## Coercive field of a Merz-law ferroelectric under a linear ramp

### Statement

A ferroelectric film starts fully poled in the negative direction. From $t=0$ it experiences a uniform positive field $E=Rt$, with constant ramp rate $R>0$. The unswitched fraction $p$ obeys first-order kinetics with a Merz-law rate,

$$
\frac{dp}{dt}=-\frac{1}{t_0}\,e^{-E_a/E}\,p,\qquad p(0)=1,
$$

where $E_a>0$ is the activation field and $t_0>0$ the time constant. Back-switching is excluded. The switchable polarization is $P=P_s(1-2p)$, so it vanishes at $p=1/2$. The coercive field $E_c$ is the field at that moment; the linear dielectric displacement is not counted in $P$.

For $E_a\gg E_c$ the coercive field is

$$
E_c\simeq E_0=\frac{E_a}{2\,W(X/2)},\qquad
X=\sqrt{\frac{E_a}{R\,t_0\ln 2}},
$$

where $W$ is the principal branch of the Lambert function, defined for positive argument by $We^{W}=z$, $W>0$. The approximation is bounded by

$$
0<\frac{E_c}{E_0}-1<2\left(\frac{E_c}{E_a}\right)^2 .
$$

The ratio $E_c/E_0$ therefore tends to 1 as $E_c/E_a\to0$.

### Application to a capacitor under a triangular wave

Consider a model capacitor of the lead zirconate titanate (PZT) kind, with thickness $d=$ 200 nm. A symmetric triangular voltage of amplitude $V_m=$ 6 V and frequency $f=$ 1000 s$^{-1}$ drives it. The activation field $E_a=$ 100 V/µm and the time constant $t_0=$ 10 ns are assumed model parameters.

The field amplitude is $E_m=V_m/d$. The rising branch covers $2E_m$ in half a period, $1/(2f)$, so

$$
R=4fE_m=\frac{4fV_m}{d}.
$$

The clock starts when this branch crosses zero field, with the film still fully poled in the negative direction.

| Quantity | Value for the model |
|---|---|
| Field amplitude $E_m$ | 30 V/µm |
| Ramp rate $R$ | 1.20 × 10⁵ V/(µm s) |
| $X$ | 347 |
| Lambert formula $E_0$ | 13.1 V/µm |
| Numerical root $E_c$ of the full half-switching condition | 13.4 V/µm |
| Coercive voltage $E_cd$ | 2.68 V |
| Time from zero field to half switching, $E_c/R$ | 112 µs |

The root lies below $E_m$, so half switching occurs on the rising branch. The relative difference $E_c/E_0-1$ is 2.3 %, below its bound of 3.6 %.

### Derivation 1: the switching integral

**Half-switching condition.** Separate the variables in the rate equation and use $dt=dE/R$:

$$
-\ln p(E)=H(E)=\frac{1}{Rt_0}\int_0^E e^{-E_a/E'}\,dE'.
$$

Half switching requires $H(E_c)=\ln2$. The function $H$ increases strictly from zero. Its integrand tends to 1 at large field, so $H$ grows without bound on an unlimited ramp. Hence $E_c$ exists and is unique.

**Change of variable.** Let $u=E_a/E$ and $s=E_a/E'$. Since $dE'=-E_a\,ds/s^2$,

$$
H=\frac{E_a}{Rt_0}\int_u^\infty\frac{e^{-s}}{s^2}\,ds .
$$

Setting $s=u+v$ gives

$$
H=\frac{E_a}{Rt_0}\,\frac{e^{-u}}{u^2}\,J(u),\qquad
J(u)=\int_0^\infty\frac{e^{-v}}{(1+v/u)^2}\,dv .
$$

With $u_c=E_a/E_c$, the condition $H=\ln2$ becomes

$$
u_c^2e^{u_c}=X^2J(u_c).
$$

**Bounds on the remaining integral.** The denominator exceeds 1 for $v>0$, so $J(u)<1$. The weight $e^{-v}$ is a normalized probability density with mean 1, and $(1+v/u)^{-2}$ is strictly convex in $v$. Jensen's inequality gives

$$
\left(1+\frac1u\right)^{-2}<J(u)<1 .
$$

Thus $J(u)\to1$ as $u\to\infty$.

**Solution for $E_a\gg E_c$.** Replace $J$ by its limit and call the resulting root $u_0$:

$$
u_0^2e^{u_0}=X^2 .
$$

Take the positive square root and divide by 2:

$$
\frac{u_0}{2}e^{u_0/2}=\frac X2,
\qquad u_0=2W(X/2).
$$

The result is $E_0=E_a/u_0$.

**Error bound.** Let $g(u)=u+2\ln u$. The logarithms of the two root conditions differ by

$$
g(u_0)-g(u_c)=-\ln J(u_c).
$$

The right side is positive and smaller than $2\ln(1+1/u_c)<2/u_c$. Because $g'(u)=1+2/u>1$, it follows that

$$
0<u_0-u_c<\frac{2}{u_c}.
$$

Division by $u_c$, with $u_0/u_c=E_c/E_0$, gives the stated bound.

### Derivation 2: comparison functions for the rate equation

**Differential form.** This route does not evaluate the switching integral. Define $H=-\ln p$ and use the field as the independent variable:

$$
\frac{dH}{dE}=\frac{e^{-E_a/E}}{Rt_0},\qquad H(0)=0 .
$$

A trial function $\varphi(E)e^{-E_a/E}/(Rt_0)$ has the derivative

$$
\left(\varphi'+\frac{E_a}{E^2}\varphi\right)\frac{e^{-E_a/E}}{Rt_0}.
$$

It would solve the equation if the bracket were 1. Omitting $\varphi'$ suggests $\varphi=E^2/E_a$. This choice and a smaller one provide two comparison functions:

$$
H_+=\frac{E^2}{E_aRt_0}e^{-E_a/E},\qquad
H_-=\frac{E^2}{(E_a+2E)Rt_0}e^{-E_a/E}.
$$

**Comparison of slopes.** Direct differentiation gives

$$
\frac{dH_+}{dE}=\left(1+\frac{2E}{E_a}\right)\frac{dH}{dE},
$$

$$
\frac{dH_-}{dE}=\left[1-\frac{2E^2}{(E_a+2E)^2}\right]\frac{dH}{dE}.
$$

The first factor exceeds 1 and the second is below 1. All three functions vanish as $E\to0^+$. Therefore, for every $E>0$,

$$
H_-(E)<H(E)<H_+(E).
$$

**Coercive field.** Let $E_0$ be the field at which $H_+=\ln2$:

$$
E_0^2e^{-E_a/E_0}=E_aRt_0\ln2 .
$$

Divide $E_a^2$ by each side and take the positive square root:

$$
\frac{E_a}{E_0}e^{E_a/(2E_0)}=X .
$$

Halving both sides and applying the definition of $W$ gives $E_a/(2E_0)=W(X/2)$, which is the stated formula.

**Error bound.** At the coercive field, $H_+(E_c)>H(E_c)=\ln2=H_+(E_0)$. Since $H_+$ increases, $E_c>E_0$. Also, $H_+=(1+2E/E_a)H_-$ and $H_-(E_c)<\ln2$, so

$$
\ln\frac{H_+(E_c)}{H_+(E_0)}
<\ln\left(1+\frac{2E_c}{E_a}\right)<\frac{2E_c}{E_a}.
$$

The explicit form of $H_+$ makes the left side equal to

$$
2\ln\frac{E_c}{E_0}+\frac{E_a}{E_0}-\frac{E_a}{E_c}.
$$

Its first term is positive. Hence

$$
\frac{E_a}{E_0}-\frac{E_a}{E_c}<\frac{2E_c}{E_a}.
$$

Multiplication by $E_c/E_a$ yields $E_c/E_0-1<2(E_c/E_a)^2$. The ratio therefore tends to 1 for $E_a\gg E_c$.

### Consequence for the ramp rate

At fixed $E_a$ and $t_0$, the logarithm of $u_0^2e^{u_0}=X^2$ gives

$$
\left(1+\frac{2}{u_0}\right)du_0=-d\ln R .
$$

Since $d\ln E_0=-du_0/u_0$,

$$
\frac{d\ln E_0}{d\ln R}=\frac{1}{u_0+2}=\frac{1}{2+E_a/E_0}.
$$

At fixed wave amplitude $R$ is proportional to $f$, so this is also the local frequency exponent. For the model capacitor it is 0.104.

Replacing $J$ by its limit 1 turns the full half-switching condition into the Lambert formula, and the plot compares the resulting fields $E_c$ and $E_0$ as functions of the frequency $f$. The film and wave amplitude are held fixed at $d=$ 200 nm, $V_m=$ 6 V, $E_a=$ 100 V/µm and $t_0=$ 10 ns. Both fields rise with frequency; $E_0$ stays below $E_c$, and the gap widens as $E_c$ becomes a larger fraction of $E_a$.

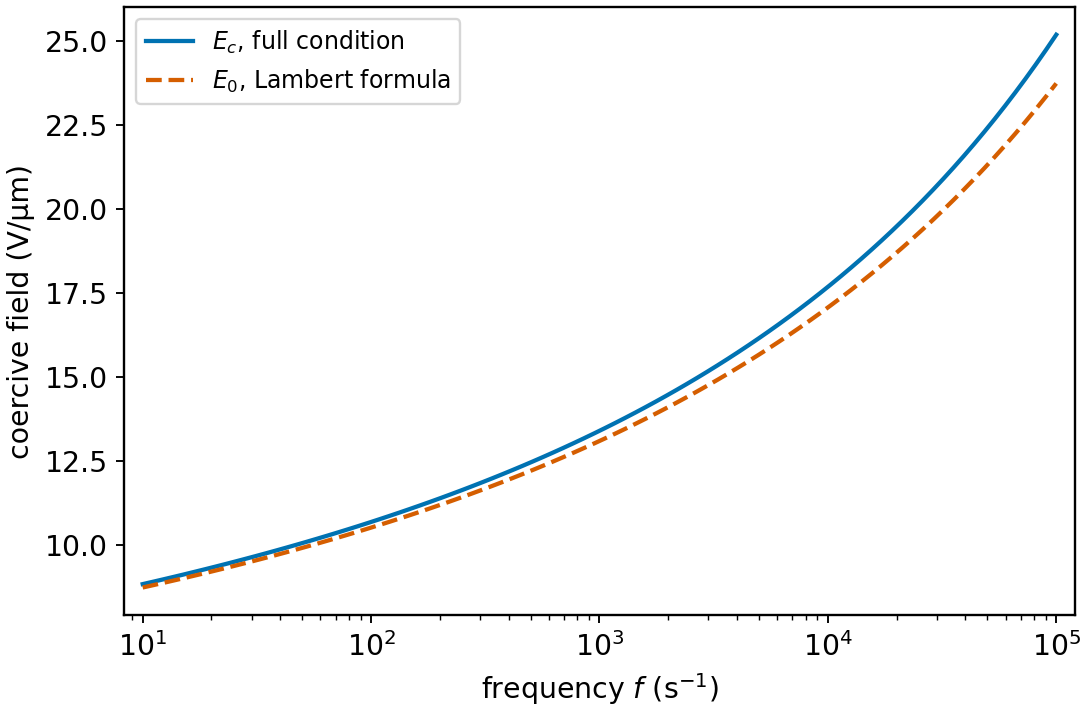

### What each route assumes

Both routes use the same physical premises: one activation field and one time constant for the film, first-order kinetics, a uniform field, a fully poled initial state, a linear ramp from zero field, and no back-switching. For the triangular wave, both also require $E_c\le E_m$.

- **Derivation 1** assumes that the rate equation can be integrated over the field history. It uses a convergent tail integral and Jensen's inequality for a convex function.
- **Derivation 2** assumes differentiability for $E>0$ and a common zero limit at $E\to0^+$. It uses explicit trial functions and an ordering of their slopes.

Neither route needs $E_a\gg E_c$ to prove the error bound. That condition enters when $E_0$ is used in place of $E_c$.